# Edge spectrum of the Qi-Wu-Zhang Chern insulator on a half plane

## Model, conventions and the statement to prove

I take non-interacting electrons on a square lattice of spacing $a$, with two orbitals per site on which the Pauli matrices act. Energies are in units of a hopping amplitude $t>0$ and wave numbers in units of $1/a$. A Bloch wave carries the factor $e^{i(k_xj+k_yn)}$ on the site in column $j$ and row $n$. The Qi-Wu-Zhang Hamiltonian, with a real parameter $u$, is

$$H(\mathbf k)=\mathbf d\cdot\boldsymbol\sigma,\qquad \mathbf d=(\sin k_x,\ \sin k_y,\ u+\cos k_x+\cos k_y).\tag{1}$$

Its bands are $\pm\varepsilon$, where

$$\varepsilon^2=|\mathbf d|^2=2+u^2+2u(\cos k_x+\cos k_y)+2\cos k_x\cos k_y .$$

This is linear in each cosine separately, so its minimum lies where both cosines are $\pm1$. The values there are $(u+2)^2$, $u^2$ and $(u-2)^2$. The bulk gap is therefore $|E|<\delta$, with

$$\delta=\min\big(|u|,\ \big|2-|u|\big|\big).\tag{2}$$

I require $u\neq0,\pm2$, so that $\delta>0$. For the normalised lower-band spinor $\chi(\mathbf k)$ I define the Berry connection, curvature and Chern number by

$$\mathbf A=i\chi^\dagger\nabla_{\mathbf k}\chi,\qquad \Omega=\partial_{k_x}A_y-\partial_{k_y}A_x,\qquad C=\frac1{2\pi}\int_{\rm BZ}\Omega\,d^2k .\tag{3}$$

The half plane consists of the rows $n\ge1$. I make it by deleting all other rows and changing no remaining matrix element. Then $k_x$ is conserved, and I abbreviate

$$s=\sin k_x,\qquad m=u+\cos k_x .$$

At fixed $k_x$ the Hamiltonian $\mathcal H$ acts on a sequence of spinors $\psi_n$ as

$$(\mathcal H\psi)_n=h_0\psi_n+T\psi_{n+1}+T^\dagger\psi_{n-1},\qquad \psi_0=0,\tag{4}$$

with $h_0=s\sigma_x+m\sigma_z$ and $T=(\sigma_z-i\sigma_y)/2$. On the full lattice, $h_0+Te^{ik_y}+T^\dagger e^{-ik_y}$ reproduces (1).

I work in the eigenbasis of $\sigma_x$, $|\pm\rangle=(1,\pm1)^{\mathsf T}/\sqrt2$. In it $\sigma_z=|+\rangle\langle-|+|-\rangle\langle+|$ and $T=|+\rangle\langle-|$, so the hopping matrix has rank one. With $\psi_n=\alpha_n|+\rangle+\beta_n|-\rangle$, the eigenvalue problem reads

$$\begin{aligned}E\alpha_n&=s\alpha_n+m\beta_n+\beta_{n+1},\\ E\beta_n&=-s\beta_n+m\alpha_n+\alpha_{n-1},\qquad \alpha_0=0.\end{aligned}\tag{5}$$

In the same basis the bulk matrix is

$$H(\mathbf k)=\begin{pmatrix}s&f\\ f^*&-s\end{pmatrix},\qquad f=m+e^{ik_y}.\tag{6}$$

As $k_y$ runs over the zone, $|f|$ runs between $\big|1-|m|\big|$ and $1+|m|$. The bulk bands projected onto $k_x$ thus fill $E_-\le|E|\le E_+$, where

$$E_\pm=\sqrt{s^2+(1\pm|m|)^2}.\tag{7}$$

The group velocity along the edge is $(ta/\hbar)\,dE/dk_x$. For an energy $E_F$ in the bulk gap, I let $\nu$ be the number of edge branches that cross $E_F$ with positive slope minus the number that cross with negative slope.

**The statement has three parts.**

1. Besides the bulk bands, $\mathcal H$ has one bound state if $|m|<1$ and none if $|m|\ge1$. It is polarised along $-x$ in the orbital space, and
$$E=-\sin k_x,\qquad \psi_n=\sqrt{1-m^2}\,(-m)^{n-1}|-\rangle .\tag{8}$$
2. At the ends of the interval $|u+\cos k_x|<1$ this state merges with the bulk bands.
3. Each energy in the bulk gap is crossed by $|C|$ branches, and $\nu=-C$.

The opposite edge needs no separate calculation. For the half plane $n\le-1$ I set $\psi'_n=\sigma_z\psi_{-n}$. Since $\sigma_zT\sigma_z=T^\dagger$ and $\sigma_z\sigma_x\sigma_z=-\sigma_x$, the sequence $\psi'$ obeys (4) with $s$ replaced by $-s$. That edge therefore carries $E=+\sin k_x$, polarisation $|+\rangle$ and $\nu=+C$, on the same interval of $k_x$. The two signs in $E=\pm\sin k_x$ belong to the two opposite edges.

I also settle $m=0$ at once. Equations (5) then couple $\alpha_n$ to $\beta_{n+1}$ and to nothing else. Each such pair has energies $\pm\sqrt{1+s^2}$, which are the bands (7) collapsed to zero width. The amplitude $\beta_1$ has no partner and has energy $-s$. This is (8), with $(-m)^0$ read as 1. In both derivations of the bound state I can now take $m\neq0$.

## Route 1: factorising the squared Hamiltonian

### Block form

I treat $\alpha$ and $\beta$ as square-summable sequences on $n\ge1$ and introduce the shift $S$, defined by $(S\beta)_n=\beta_{n+1}$. Its adjoint acts as $(S^\dagger\alpha)_n=\alpha_{n-1}$, with $(S^\dagger\alpha)_1=0$. The boundary is then contained in two operator identities,

$$SS^\dagger=1,\qquad S^\dagger S=1-P,$$

where $P$ projects onto the first row. With $Q=m+S$, equations (5) become

$$\mathcal H=\begin{pmatrix}s&Q\\ Q^\dagger&-s\end{pmatrix}.\tag{9}$$

Because $s$ is a number, the off-diagonal blocks of the square cancel:

$$\mathcal H^2=\begin{pmatrix}s^2+QQ^\dagger&0\\ 0&s^2+Q^\dagger Q\end{pmatrix}.\tag{10}$$

The two products are

$$QQ^\dagger=1+m^2+m(S+S^\dagger),\qquad Q^\dagger Q=QQ^\dagger-P .$$

### The upper block has no bound state

The operator $QQ^\dagger$ is a uniform chain with on-site term $1+m^2$, hopping $m$ and the condition $\alpha_0=0$. The sequences $\sin qn$ with $0<q<\pi$ meet that condition. From $\sin q(n+1)+\sin q(n-1)=2\cos q\,\sin qn$ I get

$$QQ^\dagger\sin qn=\lambda(q)\sin qn,\qquad \lambda(q)=1+m^2+2m\cos q .\tag{11}$$

The Fourier sine transform, with kernel $\sqrt{2/\pi}\,\sin qn$, is a unitary map from the square-summable sequences onto the square-integrable functions on $(0,\pi)$. It turns $QQ^\dagger$ into multiplication by $\lambda(q)$. For $m\neq0$ this function is strictly monotonic. An eigenfunction would have to be supported at a single value of $q$, and would then have zero norm. So $QQ^\dagger$ has no normalisable eigenvector, and its spectrum is the interval from $(1-|m|)^2$ to $(1+|m|)^2$.

### The bound state

Now let $(\alpha,\beta)$ be any normalisable eigenvector of $\mathcal H$, with energy $E$ inside or outside the bands. The upper block of (10) gives

$$QQ^\dagger\alpha=(E^2-s^2)\alpha ,$$

and the previous step forces $\alpha=0$. The polarisation $|-\rangle$ is thus a consequence of the equations. With $\alpha=0$ the two rows of (9) reduce to

$$Q\beta=0,\qquad (E+s)\beta=0 .$$

The second equation gives $E=-\sin k_x$. The first is the recursion $\beta_{n+1}=-m\beta_n$, whose solutions form the one-dimensional family $\beta_n=(-m)^{n-1}\beta_1$. The squared norm is the geometric series

$$\sum_{n\ge1}|\beta_n|^2=|\beta_1|^2\sum_{n\ge1}m^{2(n-1)} .$$

It converges if and only if $|m|<1$, and then equals $|\beta_1|^2/(1-m^2)$. Choosing $\beta_1=\sqrt{1-m^2}$ gives (8). This proves part 1, including the uniqueness of the state.

### The rest of the spectrum

For each $q$ in $(0,\pi)$ I put

$$\alpha_n=\sin qn,\qquad \beta=\frac{Q^\dagger\alpha}{E+s},\qquad E=\pm\sqrt{s^2+\lambda(q)} .$$

The denominator is nonzero because $\lambda(q)=(m+\cos q)^2+\sin^2q>0$. The lower row of (9) holds by construction. The upper row holds because $\lambda/(E+s)=E-s$. These bounded standing waves cover the interior of both bands (7).

To see that nothing is missing I use the polar decomposition of $Q$. It makes $Q^\dagger Q$, restricted to the orthogonal complement of $\ker Q$, unitarily equivalent to $QQ^\dagger$, whose kernel is trivial. On the complement of the bound state, both blocks of (10) therefore have the spectrum $[E_-^2,E_+^2]$. The spectrum of $\mathcal H$ consists of the projected bulk bands and, for $|m|<1$, the level (8).

### The interval and its ends

For $|u|>2$ I have $|m|>1$ at every $k_x$, and there is no edge state. For $0<|u|<2$ I measure the wave number from the centre of the interval: $p=k_x$ if $u<0$ and $p=k_x-\pi$ if $u>0$, with $|p|\le\pi$. Then

$$m=\operatorname{sgn}(u)\,(|u|-\cos p),\qquad E=\operatorname{sgn}(u)\sin p .$$

The inequality $|u|-\cos p>-1$ holds for all $p$. The remaining condition, $|u|-\cos p<1$, gives

$$|p|<k_c,\qquad \cos k_c=|u|-1,\qquad \sin k_c=\sqrt{|u|\,(2-|u|)} .\tag{12}$$

The distance in energy from the bound state to the nearest band is

$$E_--|s|=\frac{(1-|m|)^2}{E_-+|s|} .\tag{13}$$

It is positive inside the interval and vanishes at the ends, where $|E|=\sin k_c$. Near an end, $1-|m|=\cos p-\cos k_c$, which is $(k_c-|p|)\sin k_c$ to first order. The leading term of (13) is then $\tfrac12(k_c-|p|)^2\sin k_c$, so the branch joins the band edge tangentially.

The amplitude falls off as $|\psi_n|\propto e^{-na/\xi}$, with

$$\xi=-\frac{a}{\ln|m|}.\tag{14}$$

This length diverges as $|m|\to1$. The state reaches the band in energy and spreads into the bulk at the same wave number, which proves part 2.

Compared with the band edges $\pm E_-$ of (7), which turn back at $k_x=0$, the edge branch $E=-\sin k_x$ runs right through the gap from the upper band to the lower one. I plot the three curves over the interval $|k_x|\le k_c$ for an assumed $u$ = −1.7, which gives $k_c$ = 0.795 and $\delta$ = 0.30. The branch stays separate from the bands beyond the bulk gap $|E|<\delta$ and joins them tangentially at the two ends, where $|E|=\sin k_c$ = 0.714.

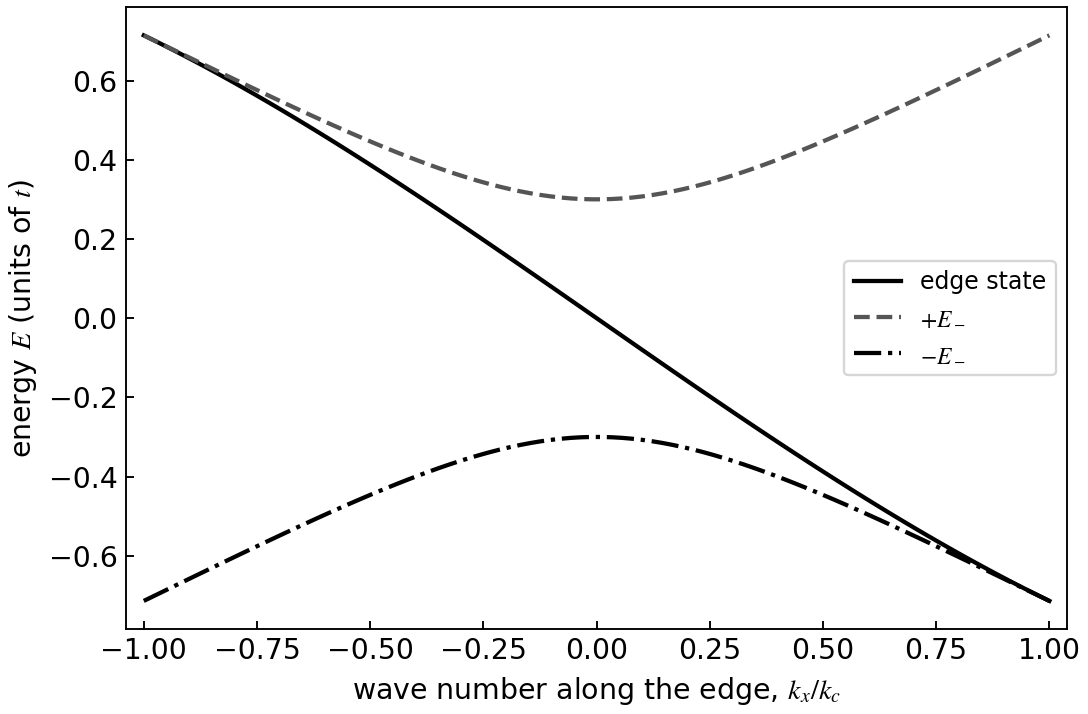

### Counting branches, and $C$ as a degree

For $0<|u|<2$, equation (12) says that $\sin k_c$ is the geometric mean of $|u|$ and $2-|u|$. By (2), $\delta$ is the smaller of these two numbers, so $\sin k_c\ge\delta$. If $k_c\le\pi/2$, the function $\sin p$ rises monotonically through the whole gap. If $k_c>\pi/2$, it turns back at $|p|=\pi/2$, but on the returning pieces $|E|>\sin k_c\ge\delta$. In both cases each energy in the gap is crossed once, with the slope having the sign of $u$. Hence $\nu=\operatorname{sgn}u$ for $0<|u|<2$, and $\nu=0$ for $|u|>2$.

For a gapped two-band Hamiltonian and the convention (3), the lower band has the curvature

$$\Omega=\tfrac12\,\hat{\mathbf d}\cdot(\partial_{k_x}\hat{\mathbf d}\times\partial_{k_y}\hat{\mathbf d}),\qquad \hat{\mathbf d}=\mathbf d/\varepsilon .$$

So $C$ is the degree of the map $\hat{\mathbf d}$ from the zone to the unit sphere. The degree equals the number of preimages of any regular value, each counted with the sign of the Jacobian. That sign is the sign of

$$J=\mathbf d\cdot(\partial_{k_x}\mathbf d\times\partial_{k_y}\mathbf d)=\cos k_x+\cos k_y+u\cos k_x\cos k_y .$$

I choose the value $\hat{\mathbf d}=(1,0,0)$. Its preimages have $s>0$ and $f=0$, which means either $k_y=0$ with $m=-1$, or $k_y=\pi$ with $m=+1$. They lie at the ends of the edge-state interval. Substituting $u=-\cos k_y-\cos k_x$ and $\cos^2k_y=1$ gives $J=s^2\cos k_y$, which is nonzero, so the value is regular.

For $-2<u<0$ there is one preimage, with $m=-1$ and $J>0$. For $0<u<2$ there is one, with $m=+1$ and $J<0$. For $|u|>2$ there is none. The results are:

| Range of $u$ | Centre of the interval | $\nu$ | $C$ |
|---|---|---|---|
| $u<-2$ | no edge state | $0$ | $0$ |
| $-2<u<0$ | $k_x=0$ | $-1$ | $+1$ |
| $0<u<2$ | $k_x=\pi$ | $+1$ | $-1$ |
| $u>2$ | no edge state | $0$ | $0$ |

In each range $\nu=-C$ and the number of crossings is $|C|$. This proves part 3.

## Route 2: the Green function of the first row

### The first row sees the whole spectrum

I start again from (4) and use nothing from Route 1. For $\operatorname{Im}z\neq0$ I define the resolvent $G(z)=(z-\mathcal H)^{-1}$, with $2\times2$ blocks $G_{nn'}$, and write $g=G_{11}$. By the spectral theorem, the projector onto the eigenspace at a real energy $E$ is the limit of $i\eta\,G(E+i\eta)$ as $\eta\to0^+$. The continuous spectrum appears in the imaginary part of $G$ on the real axis.

I first check that no state can hide from $g$. Let $|n,\pm\rangle$ be the basis states of row $n$. By (5), applying $\mathcal H$ to $|1,+\rangle$ gives $|2,-\rangle$ plus states of the first row. Applying it to $|2,-\rangle$ gives $m|2,+\rangle$ plus states already obtained. For $m\neq0$, repeating these two steps generates every basis state from the first row.

The singularities of $g$ therefore make up the whole spectrum. Moreover, an eigenstate with $\psi_1=0$ is orthogonal to every $\mathcal H^l|1,\pm\rangle$ and must vanish. The multiplicity of an eigenvalue thus equals the rank of the residue of $g$ there.

### A closed equation

Removing the first row leaves a half plane identical to the original one, so its first-row Green function is again $g$. Block inversion of $z-\mathcal H$ (the Schur complement) gives

$$g=\big(z-h_0-TgT^\dagger\big)^{-1}.\tag{15}$$

With $T=|+\rangle\langle-|$, the self-energy is $TgT^\dagger=\gamma\,|+\rangle\langle+|$, where $\gamma=\langle-|g|-\rangle$. It contains a single unknown function. In the basis $|+\rangle,|-\rangle$,

$$g=\begin{pmatrix}z-s-\gamma&-m\\ -m&z+s\end{pmatrix}^{-1}=\frac1D\begin{pmatrix}z+s&m\\ m&z-s-\gamma\end{pmatrix},\tag{16}$$

with $D=(z-s-\gamma)(z+s)-m^2$. I introduce

$$w=z^2-s^2,\qquad X=(z+s)\gamma ,$$

so that $D=w-X-m^2$. The lower right entry of (16), multiplied by $z+s$, says $XD=w-X$. This is the quadratic

$$X^2-(w+1-m^2)X+w=0 .\tag{17}$$

Its discriminant factorises:

$$R^2=(w+1-m^2)^2-4w=\big[w-(1+m)^2\big]\big[w-(1-m)^2\big].$$

I cut the $w$ plane along the segment from $(1-|m|)^2$ to $(1+|m|)^2$ and take the branch with $R/w\to1$ at infinity. A non-real $z$ never maps onto this cut. Since $\mathcal H$ is bounded, $z\gamma\to1$ at large $z$, so $X\to1$. One root of (17) has this limit, while the other grows like $w$. Analyticity then fixes the solution for all non-real $z$:

$$X=\frac{w+1-m^2-R}{2},\qquad D=\frac{w-1-m^2+R}{2}.\tag{18}$$

### The pole

The function $D$ obeys $D^2-(w-1-m^2)D+m^2=0$. For $m\neq0$ it therefore has no zero, on the cut or off it. The entries $(z+s)/D$ and $m/D$ of (16) stay bounded near every real energy and carry no pole. The remaining entry is

$$\gamma(z)=\frac{X}{z+s}.$$

Since $X$ is bounded at finite $z$, the one possible pole is at $z=-s$, where $w=0$. On the real axis to the left of the cut $R$ is negative, so $R(0)=-|1-m^2|$. The residue is

$$Z=X(0)=\frac{1-m^2+|1-m^2|}{2}=\begin{cases}1-m^2,&|m|<1,\\ 0,&|m|\ge1.\end{cases}\tag{19}$$

The residue of the whole matrix $g$ is $Z\,|-\rangle\langle-|$, which has rank one when $|m|<1$. There is then one bound state, at $E=-\sin k_x$, with $\psi_1=\sqrt Z\,|-\rangle$ up to a phase. For $|m|\ge1$ there is none. In this route the existence condition comes from the absolute value in (19), that is, from the branch of the square root.

### The profile

The rows from $n+1$ onward form another copy of the half plane. In the equation $(z-\mathcal H)G=1$, the first block column of $G$ drives this copy through the source $T^\dagger G_{n1}$ in its first row. Hence

$$G_{n+1,1}=g\,T^\dagger G_{n1}=g|-\rangle\langle+|G_{n1}.$$

I apply this to $|-\rangle$ and use $\langle+|g|-\rangle=m/D$. By induction,

$$G_{n1}|-\rangle=\Big(\frac mD\Big)^{n-1}\Big(\frac mD\,|+\rangle+\gamma\,|-\rangle\Big).\tag{20}$$

At the pole $D=-Z-m^2=-1$, so $m/D=-m$. The $|+\rangle$ component has no pole in any row, and the residue of (20) is $Z(-m)^{n-1}|-\rangle$. By the spectral theorem this residue is also $\psi_n\,\psi_1^\dagger|-\rangle=\sqrt Z\,\psi_n$. Dividing by $\sqrt Z$ gives (8), already normalised. This proves part 1.

### The continuum and the transfer of weight

The cut in $w$ is the set $E_-\le|E|\le E_+$ of (7), so the continuum coincides with the projected bulk bands. For $z=E+i0$ in the upper band $R=i|R|$, and in the lower band $R=-i|R|$. The factor $E+s$ has the sign of $E$ in both bands. The continuum part of the spectral density of $|1,-\rangle$ is therefore

$$\rho(E)=-\frac1\pi\operatorname{Im}\gamma(E+i0)=\frac{|R|}{2\pi\,|E+s|}.\tag{21}$$

To integrate it I add the contributions at $E$ and $-E$, using

$$\frac1{E+s}+\frac1{E-s}=\frac{2E}{w},\qquad dw=2E\,dE .$$

I then parametrise the cut by $w=1+m^2+2m\cos\theta$, for which $|R|=2|m|\sin\theta$. The result is

$$\int\rho\,dE=\int\frac{|R|}{2\pi w}\,dw=\frac{2m^2}{\pi}\int_0^\pi\frac{\sin^2\theta\,d\theta}{1+m^2+2m\cos\theta}.$$

For $|m|<1$ I expand the denominator in the Poisson series

$$\frac1{1+m^2+2m\cos\theta}=\frac{1+2\sum_{l\ge1}(-m)^l\cos l\theta}{1-m^2}.$$

Since $\sin^2\theta=(1-\cos2\theta)/2$, the constant term and the term $l=2$ contribute, and the $\theta$ integral is $\pi/2$. For $|m|>1$ I take $m^2$ out of the denominator and use the same result for $1/m$, which gives $\pi/(2m^2)$. Thus

$$\int\rho\,dE=\min(1,m^2),\qquad Z+\int\rho\,dE=1 .\tag{22}$$

The pole and the continuum together exhaust the norm of $|1,-\rangle$. As $|m|\to1$ from below, the branch point $w=(1-|m|)^2$ moves onto the pole at $w=0$. The residue goes continuously to zero, and by (22) the bands gain the weight that the pole loses. This is the merging stated in part 2.

### Counting branches, and $C$ from Stokes' theorem

The pole passes through $E=0$ at $k_x=0$, with slope $-1$, provided $|u+1|<1$. It passes through $E=0$ at $k_x=\pi$, with slope $+1$, provided $|u-1|<1$. With $\Theta$ the unit step function,

$$\nu=\Theta(1-|u-1|)-\Theta(1-|u+1|).\tag{23}$$

The two conditions exclude each other, so there is at most one crossing. The count is the same at every energy in the gap, for two reasons. A branch cannot end there, because its ends lie on the continuum. It cannot turn there either, because its slope vanishes at $|E|=1$, and $\delta\le1$ whenever $|u|<2$.

For $C$ I use two normalised lower-band eigenvectors of (6):

$$\chi_{\rm I}=\frac{(-f,\ \varepsilon+s)^{\mathsf T}}{\sqrt{2\varepsilon(\varepsilon+s)}},\qquad \chi_{\rm II}=\frac{(\varepsilon-s,\ -f^*)^{\mathsf T}}{\sqrt{2\varepsilon(\varepsilon-s)}} .$$

Both are periodic in $k_y$. Because $\varepsilon>0$, the first is smooth on the half zone $0\le k_x\le\pi$, where $s\ge0$. The second is smooth on $\pi\le k_x\le2\pi$, where $s\le0$.

On the lines $k_x=0$ and $k_x=\pi$ I have $s=0$ and can write $f=\varepsilon e^{i\varphi}$. The spinors there are $(-e^{i\varphi},1)^{\mathsf T}/\sqrt2$ and $(1,-e^{-i\varphi})^{\mathsf T}/\sqrt2$, and (3) gives

$$A_y^{\rm I}=-\tfrac12\,\partial_{k_y}\varphi,\qquad A_y^{\rm II}=+\tfrac12\,\partial_{k_y}\varphi .$$

Let $W(k_x)$ be the number of times $f$ winds about the origin as $k_y$ increases by $2\pi$. The curve $f=m+e^{ik_y}$ is a unit circle centred on $m$ and traversed anticlockwise, so $W=\Theta(1-|m|)$.

By Stokes' theorem, the flux of $\Omega$ through a half zone is $\oint A_y\,dk_y$ on its right boundary minus the same integral on its left boundary. The first half gives $-\pi W(\pi)+\pi W(0)$. The second gives $\pi W(2\pi)-\pi W(\pi)$, with $W(2\pi)=W(0)$. Adding them and dividing by $2\pi$,

$$C=W(0)-W(\pi)=\Theta(1-|u+1|)-\Theta(1-|u-1|).\tag{24}$$

Comparison with (23) gives $\nu=-C$, with $|C|$ crossings. This proves part 3, and (24) agrees with the degree found in Route 1 in all four ranges of $u$.

## Scales for a model film

I let (1) stand for a model of a magnetised topological-insulator film, with the lattice serving as a regularisation. To first order in $\mathbf k$ it is the Dirac Hamiltonian $k_x\sigma_x+k_y\sigma_y+(u+2)\sigma_z$. I assume the parameters $t$ = 100 meV, $a$ = 2 nm and $u$ = −1.7, and the numbers below belong to this model.

The assumed $u$ lies between $-2$ and $0$, so $C=+1$. The bulk gap is $2t\delta$ = 60 meV. The edge of the half plane $n\ge1$ carries one branch, which crosses zero energy moving towards $-x$ with speed $ta/\hbar$ = 3.04 × 10⁵ m/s.

By (12) the branch extends on either side of $k_x=0$ to the wave number $k_c/a$ = 0.398 nm⁻¹. It joins the bands at energies of magnitude $t\sin k_c$ = 71.4 meV. This exceeds the half gap of 30 meV, so the state remains bound at its own $k_x$ over a range of energies outside the bulk gap. Equations (7), (8), (14) and (19) give:

| $k_x/k_c$ | Edge energy (meV) | Lower band's top, $-tE_-$ (meV) | First-row weight $Z$ | $\xi$ (nm) |
|---|---|---|---|---|
| 0 | 0 | −30 | 0.510 | 5.61 |
| 1/3 | −26.2 | −37.3 | 0.460 | 6.49 |
| 2/3 | −50.6 | −53.1 | 0.299 | 11.3 |
| 9/10 | −65.6 | −65.9 | 0.106 | 35.7 |

## What each route assumes

### Premises of both routes

- The electrons do not interact and are described by the two-orbital, nearest-neighbour Hamiltonian (1).
- The edge runs along a lattice axis and is invariant under translations along it. This reduces the problem to one chain for each $k_x$.
- The sample is semi-infinite, and the first row has the same matrix elements as every other row.
- The terms $\sin k_y\,\sigma_y$ and $\cos k_y\,\sigma_z$ have equal amplitudes. With a relative amplitude $r>0$ on the second, the hopping matrix is $(r\sigma_z-i\sigma_y)/2$, with determinant $(1-r^2)/4$. The rank-one form of $T$ is thus the premise $r=1$.
- The bulk is gapped, $u\neq0,\pm2$. I need this to define $C$ and $\nu$. The derivations of (8) at fixed $k_x$ make no use of it.

### Premises of Route 1

Route 1 rests on an anticommutation property. The term $s\sigma_x$ is the same in every row and anticommutes with the rest of $\mathcal H$, which is why the square (10) is block diagonal. A potential $V$ on the first row would add $VP$ to both diagonal blocks of (9). The square would then acquire the nonzero off-diagonal block $V(PQ+QP)$, so this step fails with such a potential.

The uniqueness proof needs $QQ^\dagger$ to be a uniform chain with $m\neq0$, and it uses the completeness of the sine transform. Square summability is the criterion that selects $|m|<1$. The Chern number comes from the degree theorem, which requires a smooth map $\hat{\mathbf d}$ and a regular value. The gap supplies the first, and $J\neq0$ at the preimages supplies the second.

### Premises of Route 2

Route 2 rests on self-similarity: deleting the first row reproduces the system, which closes (15). The rank of $T$ then reduces that matrix equation to the scalar quadratic (17). Analyticity of the resolvent and its $1/z$ decay select the root, and they take the place of the summability test of Route 1. Reading the whole spectrum from $g$ needs the first row to generate all states, which I showed for $m\neq0$. The Chern number comes from Stokes' theorem, which requires a smooth, periodic eigenvector on each half zone.

This route also shows what the boundary premise fixes. With a potential $V$ on the first row, the rows behind it still have the Green function $g$, and the first-row function becomes $(g^{-1}-V)^{-1}$. Its poles solve $\det(1-Vg)=0$. At fixed $k_x$ with $|m|<1$, I insert $g=Z\,|-\rangle\langle-|/(z+s)$ plus a regular part and find

$$E=-\sin k_x+V\big[1-(u+\cos k_x)^2\big]+O(V^2).$$

The pure sine dispersion in (8) is therefore a property of the termination (4), whereas $C$ in (24) is determined by the bulk Hamiltonian (1) and does not depend on $V$.